**How large is the full Shavitt graph?**

Dear colleague,

Model your semiconductor double dot with 2 assumed orbitals (one per dot), two electrons and total spin zero. For $n$ orbitals, $N$ electrons and spin $S$, the top row of the distinct row table is

$$a=\tfrac N2-S,\quad b=2S,\quad c=n-\tfrac N2-S .$$

"Full" means no restriction by spatial symmetry or excitation level. Nodes include top and bottom.

**Counting**

Removing an orbital subtracts $(0,0,1)$, $(0,1,0)$, $(1,-1,1)$ or $(1,0,0)$, with all entries staying non-negative. After lowering $a$ by $p$ and $c$ by $q$, the third step has occurred at most $\min(p,q)$ times, so the middle entry runs from 0 to $b+\min(p,q)$. Taking the third steps first and the second steps last reaches each of these values, and every such row can descend to $(0,0,0)$. Since $(a+1-k)(c+1-k)$ pairs have $\min(p,q)\ge k$, summing over $k$ gives, with $d=\min(a,c)$,

$$R=\sum_{p=0}^{a}\sum_{q=0}^{c}\left[b+1+\min(p,q)\right]=(a+1)(c+1)\left(b+1+\tfrac d2\right)-\tfrac{d(d+1)(d+2)}6 .$$

**Scaling**

All arguments are pure numbers, so dimensional analysis fixes no exponent. Multiplying $a,b,c$ by $\lambda\gg1$ does:

$$R=\lambda^3\left[ac\left(b+\tfrac d2\right)-\tfrac{d^3}6\right]+\lambda^2\left[ac+(a+c)\left(b+\tfrac d2\right)-\tfrac{d^2}2\right]+O(\lambda).$$

**Each parameter in turn**

- **$c$, at fixed $a,b$.** At $c=0$, $R=(a+1)(b+1)$; the first unit of $c$ adds $(a+1)(b+2)-1$. For $c\ge a$, with $B=b+1+a/2$,
$$R=(a+1)B\,c\left[1+\frac1c\left(1-\frac{a(a+2)}{6B}\right)\right].$$
The crossover to linear growth is $c=a$, which means $n=N$.
- **$a$, at fixed $b,c$.** $R$ is symmetric in $a$ and $c$, so the same results hold with them exchanged.
- **$b$, at fixed $a,c$.** With $g=\max(a,c)$,
$$R=(a+1)(c+1)(b+1+\beta),\qquad \beta=\frac d2-\frac{d(d+2)}{6(g+1)}.$$
Small $b$ gives $(a+1)(c+1)(1+\beta)$ plus $(a+1)(c+1)$ per unit of $b$; large $b$ gives $(a+1)(c+1)\,b\,[1+(1+\beta)/b]$. The two parts are equal at $b+1=\beta$.

**Singlets: nodes against walks**

For $S=0$ and $n\ge N$,

$$R=\frac{(N+2)(N+4)}8\left(n+1-\frac{2N}3\right).$$

For $n\gg N\gg1$ this is $\frac{nN^2}8\left[1+\frac6N-\frac{2N}{3n}+\dots\right]$. At $n=N$ it is $(n+2)(n+3)(n+4)/24$.

The Weyl–Paldus formula counts the walks:

$$W=\frac1{n+1}\binom{n+1}{a}\binom{n+1}{a+1}.$$

At fixed $N=2a$, expanding the factors in $1/n$ gives a power law:

$$W=\frac{n^{N}}{a!\,(a+1)!}\left[1+\frac{a(2-a)}n+\dots\right].$$

At $n=N$, Stirling's formula gives exponential growth:

$$W=\frac{8\cdot4^n}{\pi n^2}\left[1-\frac7{2n}+\dots\right].$$

Nodes $R$ are compared with walks $W$ on a logarithmic scale, for singlets ($S=0$) with as many electrons as orbitals; only even $n$ are actual cases, and the lines between them guide the eye. The walks start below the nodes at $n=2$, overtake them before $n=4$ and then climb almost along a straight line, while the cubic node count flattens.

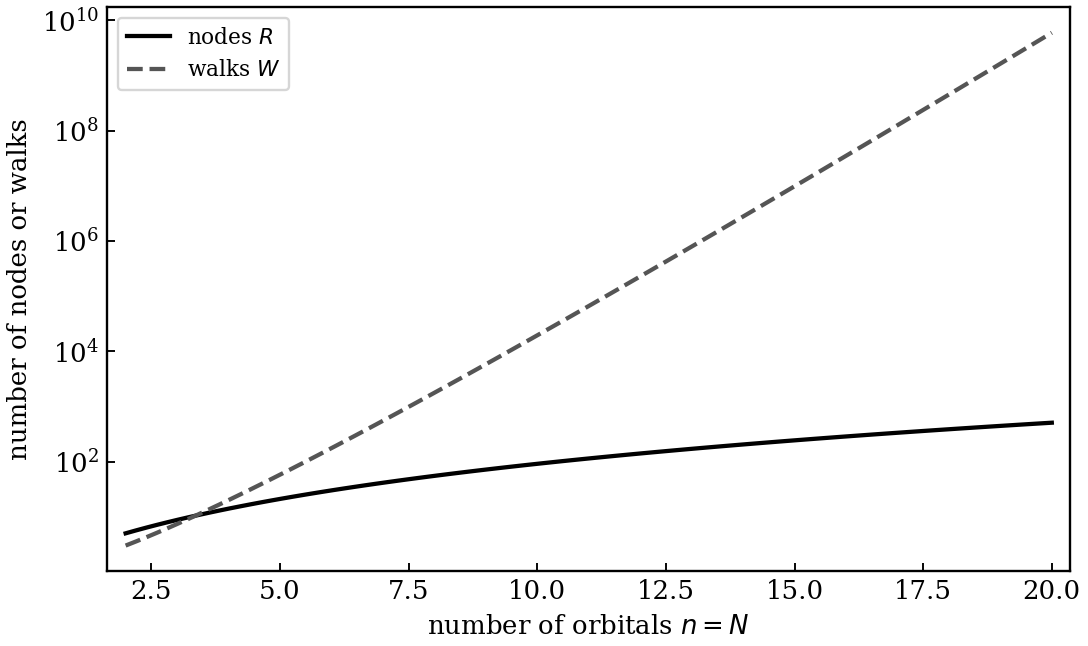

For two electrons, $R=3n-1$ and $W=n(n+1)/2$ cross at $n=$ 4.56, so walks outnumber nodes from $n=5$ on.

**Your double dot**

Here $(a,b,c)=(1,0,1)$, at the crossover $n=N$. There are 5 nodes: $(1,0,1)$, $(1,0,0)$, $(0,1,0)$, $(0,0,1)$ and $(0,0,0)$. They carry 3 walks. The leading term $nN^2/8$ alone gives 1, and $\beta=$ 0.25 lies below $b+1=1$. The H$_2$ singlet in a minimal basis has the same $n,N,S$, hence the same graph.

For an assumed array of 20 orbitals with as many electrons, also a singlet, 506 nodes encode 5.92 × 10⁹ walks.